Two zones and the clearing-time interval

Student: A silicon nitride film over oxide varies in thickness from h(1 − d) to h(1 + d), with 0 < d < 1. All nitride etches at the same rate. Isn't the time from first to last clearing simply 2dh divided by the rate I measure before anything clears?

Lecturer: That would need a constant rate. Let a remote plasma supply S fluorine atoms per unit time to a well-mixed chamber of volume V. Pump and walls remove νVn per unit time, where n is the fluorine density, and the nitride removes κfn, where f is the fraction of the wafer area still covered by nitride. We assume that the exposed oxide takes up no fluorine and that the balance follows f without delay. Then

S = νVn + κfn, so n = (S/νV)/(1 + Φf), with Φ = κ/(νV).

If the etch rate is proportional to n, it is

R(f) = R₀/(1 + Φf).

The film covers the whole wafer at first, so your measured rate is R_full = R₀/(1 + Φ). As nitride clears, f falls and the rest etches faster.

Student: So I need a full thickness map before I can say anything?

Lecturer: Try the smallest model first. One zone of one thickness clears all at once, so a spread needs two. Give them equal areas and thicknesses h(1 − d) and h(1 + d).

Until the thin zone clears, f = 1. That happens at

t₁ = h(1 − d)(1 + Φ)/R₀.

The thick zone then has 2dh left, and f = 1/2. Its remaining time is

Δt = 2dh(1 + Φ/2)/R₀ = (2dh/R_full)(1 + Φ/2)/(1 + Φ).

Student: Put numbers in.

Lecturer: Take a model film with h = 100 nm and d = 0.05, and assumed parameters R₀ = 1.2 nm/s and Φ = 0.8. The zones are 95.0 nm and 105.0 nm thick, and R_full = 0.667 nm/s.

Thin zone clears: 142.50 s
Thick zone clears: 154.17 s
Interval Δt: 11.67 s
Your constant-rate estimate 2dh/R_full: 15.00 s

Your estimate is too long because it keeps the rate at its fully loaded value.

Student: But you chose equal areas. That is where the 1/2 comes from. A real spread could be continuous.

Lecturer: Then let thickness be uniformly distributed by area between the same limits. Let z be the depth etched so far. Once clearing has begun, the area still covered is the area whose original thickness exceeds z:

f = [h(1 + d) − z]/(2dh).

Since dt = (1 + Φf) dz/R₀ and dz = −2dh df,

Δt = (2dh/R₀) ∫₀¹ (1 + Φf) df = (2dh/R₀)(1 + Φ/2).

This is the two-zone result exactly, for every Φ ≥ 0.

Student: A coincidence between two integrals?

Lecturer: No, there is a common cause. For any thickness distribution, integrate the time per unit depth from the smallest thickness to the largest:

Δt = [(h_max − h_min) + Φ ∫ f dz]/R₀.

The integral ∫ f dz is the nitride volume left at first clearing, per unit wafer area. It therefore equals the mean thickness minus h_min. Both our distributions have mean h and minimum h(1 − d), so both give ∫ f dz = dh. They also share h_max − h_min = 2dh. Nothing else about the distribution enters Δt.

Student: Then unequal zones should break the agreement.

Lecturer: They do. Let the thick zone occupy a fraction a of the wafer, with the two thicknesses unchanged. Then f = a during the interval, and

Δt = 2dh(1 + Φa)/R₀.

For Φ > 0 this agrees with the uniform distribution at a = 1/2 and at no other a. With a = 1/4, our numbers give 10.00 s.

Student: Can I at least use the two-zone model for the whole end-point trace?

Lecturer: Not for the trace of f. With two equal zones, f stays at 1/2 throughout the interval. With the uniform distribution, f falls continuously from 1 to 0, and it reaches 1/2 at a time

(2dh/R₀)(1/2 + 3Φ/8)

after first clearing. Here that is 6.67 s, later than the middle of the interval at 5.83 s. The first half of the area clears more slowly because the loading is heavier.

Two equal zones and the uniform distribution differ in the covered fraction f between first and last clearing, plotted here for Φ = 0.8 against time as a fraction of their common interval Δt. The two-zone trace stays level at 1/2 (its jumps at the two ends are not drawn), while the uniform one falls from 1 to 0 and crosses that level after the middle, at 0.57 of the interval.

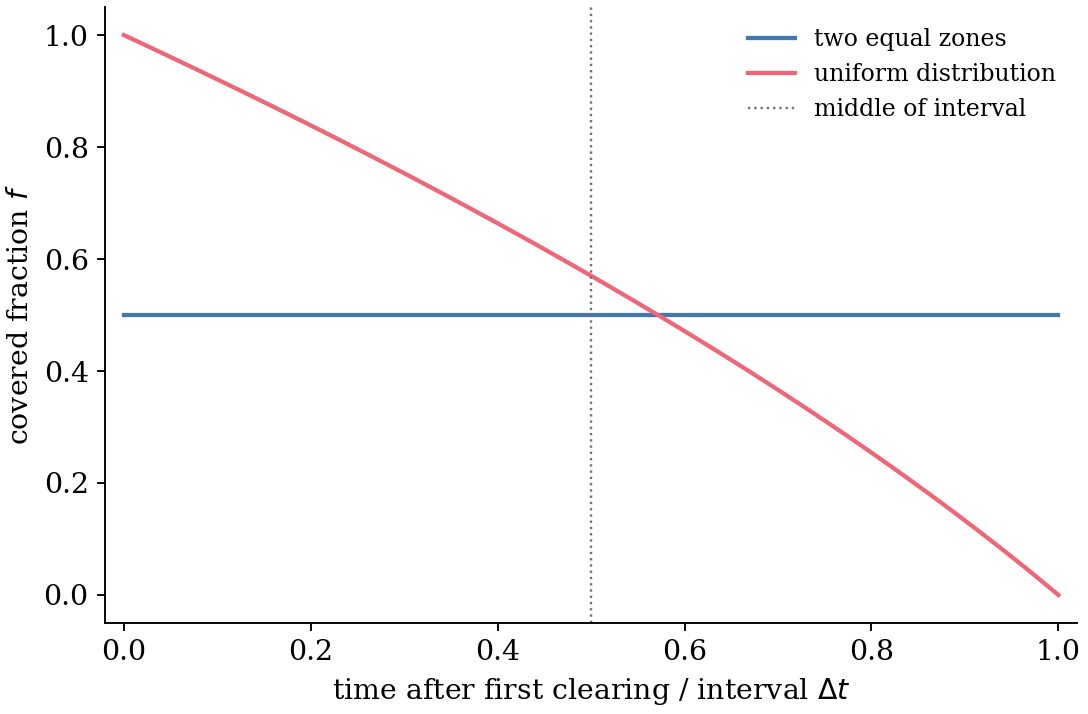

Student: Is there a way to remember the factor?

Lecturer: Write it as

(1 + Φ/2)/(1 + Φ) = ½[1 + 1/(1 + Φ)].

So Δt is the average of two constant-rate times: 2dh/R_full, fully loaded, and 2dh/R₀, unloaded. Here those are 15.00 s and 8.33 s, with average 11.67 s. The factor falls from 1 at Φ = 0 towards 1/2 as Φ grows without bound. For the two equal zones and for the uniform distribution, Δt is therefore more than half your estimate, however strong the loading.